# Reduction of bias-temperature ageing by drain bias

A drain bias lowers the gate overdrive towards the drain and thereby lowers bias-temperature damage there. For a long channel with constant mobility and local damage proportional to the $m$-th power of the local overdrive, the mean damage relative to stress at zero drain bias is

$$
\rho=\frac{2\,(1-r^{m+2})}{(m+2)(1-r^2)},\qquad r=\frac{\text{overdrive at the drain end}}{\text{overdrive at the source end}} .
$$

At the onset of saturation, $r\to0$, this becomes $2/(m+2)$. The derivation below is for an n-channel transistor with a high-k gate stack, and the illustration takes $m=5$.

## Conventions and premises

The coordinate $x$ runs from the source, $x=0$, to the drain, $x=L$. All voltages are referred to the source. The channel potential $V(x)$ rises from $V(0)=0$ to $V(L)=V_D\ge 0$. The gate voltage is $V_G$, the threshold voltage of the fresh device is $V_T$, and the local overdrive is

$$
u(x)=V_G-V_T-V(x).
$$

Its end values are $u_0=V_G-V_T>0$ and $u_L=u_0-V_D$, so that

$$
r=\frac{u_L}{u_0}=1-\frac{V_D}{u_0}.
$$

The premises are:

1. **Gradual channel.** The electron charge per area at $x$ is $-C\,u(x)$, where $C$ is the capacitance per area of the whole gate stack. Both $C$ and $V_T$ are the same at every $x$.
2. **Drift with constant mobility.** The current is carried by drift, with one mobility $\mu$ along the whole channel. Diffusion is left out.
3. **Conserved current.** The stress is steady, and no current enters or leaves the channel between source and drain.
4. **Local damage law.** The damage is a local threshold shift
$$
s(x,t)=B(t)\left[\frac{u(x)}{u_{\text{ref}}}\right]^m,\qquad m>0,
$$
with a fixed reference voltage $u_{\text{ref}}$. The function $B(t)$ has the unit of voltage and does not depend on $x$ or $V_D$. Temperature is therefore taken as uniform and equal in the stresses compared, and hot-carrier damage is left out.
5. **Small damage.** The effect of $s$ on the overdrive profile during stress is left out.

The drain bias lies in the range $0\le V_D\le u_0$, which means $0\le r\le1$. The upper end of the bias range is treated as the limit $r\to0$.

## Step 1: the overdrive profile

In a channel of width $W$, the magnitude of the drift current is the charge per area times mobility, lateral field and width:

$$
I=W\mu C\,u\,\frac{dV}{dx}.
$$

Since $u=u_0-V$, we have $dV/dx=-du/dx$, and therefore

$$
I=-W\mu C\,u\,\frac{du}{dx}=-\frac{W\mu C}{2}\,\frac{d(u^2)}{dx}.
$$

By premise 3 the left side does not depend on $x$. The derivative of $u^2$ is then constant, so **the square of the overdrive falls linearly along the channel**. The two end values fix the line:

$$
u^2(x)=u_0^2-(u_0^2-u_L^2)\,\frac{x}{L}.
$$

Dividing by $u_0^2$ and taking the positive root gives

$$
\frac{u(x)}{u_0}=\sqrt{1-(1-r^2)\,\frac{x}{L}} .
$$

The width, the mobility and the stack capacitance have dropped out. They set the current,

$$
I=\frac{W\mu C}{2L}\,(u_0^2-u_L^2),
$$

but not the shape of the profile.

## Step 2: the mean damage

At zero drain bias $u=u_0$ everywhere, and the damage has the uniform value

$$
s_0(t)=B(t)\left(\frac{u_0}{u_{\text{ref}}}\right)^m .
$$

With drain bias, at the same gate voltage and stress time, the damage relative to this value is

$$
\frac{s(x,t)}{s_0(t)}=\left[\frac{u(x)}{u_0}\right]^m=\left[1-(1-r^2)\,\frac{x}{L}\right]^{m/2}.
$$

The factor $B(t)$ cancels, so the ratio does not depend on time. Its mean over the channel length is

$$
\rho=\frac{\bar s}{s_0}=\frac1L\int_0^L\left[\frac{u(x)}{u_0}\right]^m dx .
$$

Take $y=u/u_0$ as the new variable. From $y^2=1-(1-r^2)x/L$ it follows that

$$
2y\,dy=-(1-r^2)\,\frac{dx}{L},\qquad \frac{dx}{L}=-\frac{2y\,dy}{1-r^2}.
$$

The limits $x=0$ and $x=L$ become $y=1$ and $y=r$. The minus sign reverses the limits, and for $r<1$

$$
\rho=\frac{2}{1-r^2}\int_r^1 y^{m+1}\,dy
=\frac{2\,(1-r^{m+2})}{(m+2)(1-r^2)} .
$$

This is the stated result.

### Why the extra power of overdrive appears

The substitution shows that the fraction of the channel length with relative overdrive between $y$ and $y+dy$ is $2y\,dy/(1-r^2)$. The factor $y$ comes from current conservation: where the overdrive is high, a small lateral field carries the current, so a given potential drop takes up more length.

If the potential rose linearly with $x$, each interval $dy$ would take up equal length. At $r=0$ the mean would then be

$$
\int_0^1 y^m\,dy=\frac1{m+1}.
$$

This is smaller than $2/(m+2)$ for every $m>0$, because $2(m+1)>m+2$. A linear potential would thus overstate the relief given by the drain bias.

## Step 3: limits and trends

**Saturation.** For $m>0$, both $r^{m+2}$ and $r^2$ vanish as $r\to0$, and

$$
\rho_{\text{sat}}=\frac{2}{m+2}.
$$

The profile in this limit is $u=u_0\sqrt{1-x/L}$. The lateral field of the model diverges at $x=L$, but the damage integral stays finite.

**Small drain bias.** Let $\delta=V_D/u_0$, so that $r=1-\delta$ and $1-r^2=2\delta-\delta^2$. With $\xi=x/L$, the binomial expansion of the damage profile is

$$
\left[1-(2\delta-\delta^2)\xi\right]^{m/2}=1-m\,\delta\,\xi+O(\delta^2).
$$

Integration over $\xi$ from 0 to 1 gives

$$
\rho=1-\frac{m}{2}\,\frac{V_D}{u_0}+O\!\left(\frac{V_D^2}{u_0^2}\right).
$$

Hence $\rho\to1$ as $V_D\to0$, in agreement with the uniform case. The first-order term also has a direct reading: the mean overdrive has fallen by $V_D/2$, and the power law multiplies that relative change by $m$.

**Trends.** In the form

$$
\rho=\int_0^1\left[1-(1-r^2)\xi\right]^{m/2}d\xi
$$

the bracket decreases at every $\xi>0$ when $r$ decreases. A larger drain bias therefore gives a smaller $\rho$ throughout the range considered. For $r<1$ the bracket lies between 0 and 1 for $0<\xi<1$, so a larger $m$ also gives a smaller $\rho$: the stronger the overdrive dependence, the greater the relief.

The plot below shows $\rho$ against the relative drain bias $V_D/u_0$ for three fixed values of the exponent $m$. Each curve falls most steeply at small drain bias and flattens towards its saturation value $2/(m+2)$, so most of the relief is already gained well before the onset of saturation.

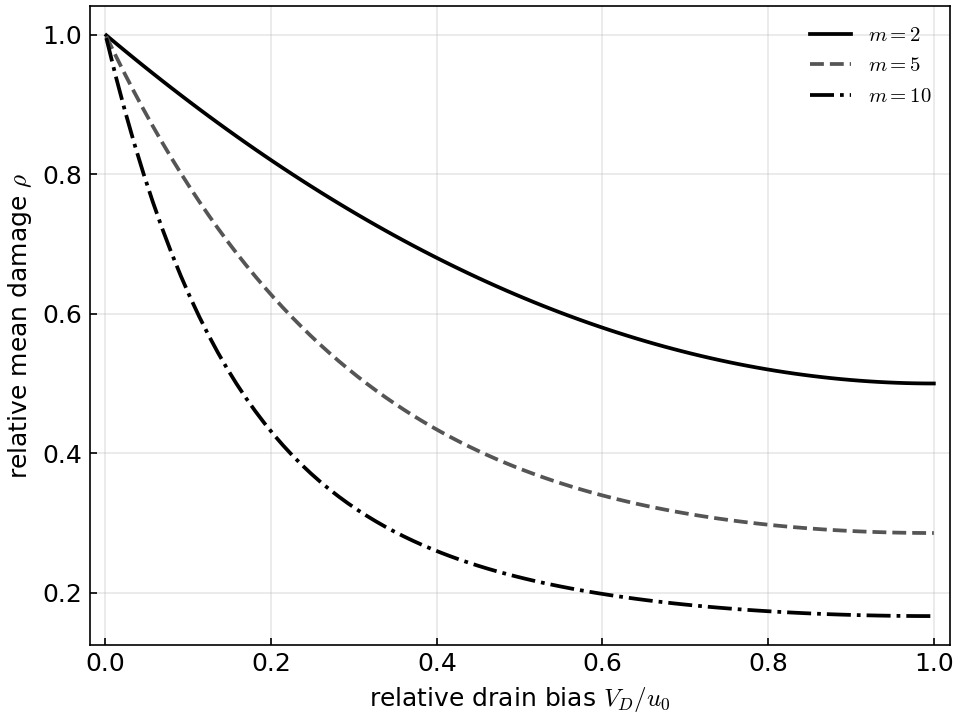

## Step 4: how the mean appears in a current reading

The length average is also the threshold shift inferred from the drain current at small drain bias. Suppose that the damage does not change between stress and reading, and that it leaves the mobility unchanged. Let the reading use a small drain voltage $v$ and a gate overdrive $w$, counted from the fresh threshold, with $w>s(x)$ everywhere.

To first order in $v$, the channel potential can be dropped from the local overdrive, which is then $w-s(x)$. The potential drop over a length $dx$ is

$$
dV=\frac{I_{\text{read}}\,dx}{W\mu C\,[w-s(x)]} .
$$

Summing the drops from source to drain gives

$$
v=\frac{I_{\text{read}}}{W\mu C}\int_0^L\frac{dx}{w-s(x)} .
$$

To first order in $s/w$, the integrand is $(1/w)(1+s/w)$, and the integral is $(L/w)(1+\bar s/w)$. Solving for the current to the same order,

$$
I_{\text{read}}=\frac{W\mu C\,v}{L}\,(w-\bar s).
$$

A uniform threshold shift $\bar s$ would give the same current. The ratio of the shifts read after the two stresses is therefore $\rho$, to first order in the damage.

## Step 5: equivalent overdrive and lifetime

**Equivalent overdrive.** Let $u_{\text{eq}}$ be the uniform overdrive that produces the same mean damage in the same time at zero drain bias. The damage law requires $(u_{\text{eq}}/u_0)^m=\rho$, hence

$$
u_{\text{eq}}=u_0\,\rho^{1/m}.
$$

**Lifetime.** Add the premise that damage grows as a power of time, $B(t)=B_1(t/t_1)^n$ with $n>0$, where $B_1$ and $t_1$ are constants. Let failure be the moment when the mean shift reaches a fixed value. If this happens at $t_0$ without drain bias and at $t_D$ with it, equating the two mean shifts gives

$$
\rho\,t_D^{\,n}=t_0^{\,n},\qquad \frac{t_D}{t_0}=\rho^{-1/n}.
$$

For $n<1$ the lifetime grows by a larger factor than the one by which the damage falls.

## Numerical illustration: high-k n-channel transistor with $m=5$

For $m=5$ the factor $1-r$ can be cancelled, which leaves a form that can also be evaluated at $r=1$:

$$
\rho=\frac{2(1-r^7)}{7(1-r^2)}=\frac{2\,(1+r+r^2+r^3+r^4+r^5+r^6)}{7\,(1+r)} .
$$

Consider a model transistor stressed at a gate voltage of 1.2 V and a drain voltage of 0.4 V. Its threshold voltage is assumed to be 0.4 V. The damage after a chosen stress time at zero drain bias is assumed to be $s_0=$ 40 mV, and the time exponent is assumed to be $n=$ 0.2.

The source-end overdrive is 0.800 V and the drain-end overdrive is 0.400 V, so $r=$ 0.500. The formula gives $\rho=$ 0.378. The table compares this stress with zero drain bias and with the onset of saturation, all at the same gate voltage. Shifts are compared at the same stress time.

| Quantity | Zero drain bias | Drain at 0.4 V | Onset of saturation |
|---|---|---|---|
| Overdrive ratio $r$ | 1 | 0.500 | 0 |
| Relative mean damage $\rho$ | 1 | 0.378 | 0.286 |
| Mean threshold shift (mV) | 40 | 15.1 | 11.4 |
| Local shift at the drain end (mV) | 40 | 1.25 | 0 |
| Equivalent overdrive (V) | 0.800 | 0.659 | 0.623 |
| Lifetime ratio $t_D/t_0$ | 1 | 130 | 525 |

The source end keeps the full local shift of 40 mV in all three cases, because its overdrive does not change. The relief comes from the rest of the channel. At a drain voltage of 0.4 V the mean shift of this model transistor is 15.1 mV, less than half of its value at zero drain bias.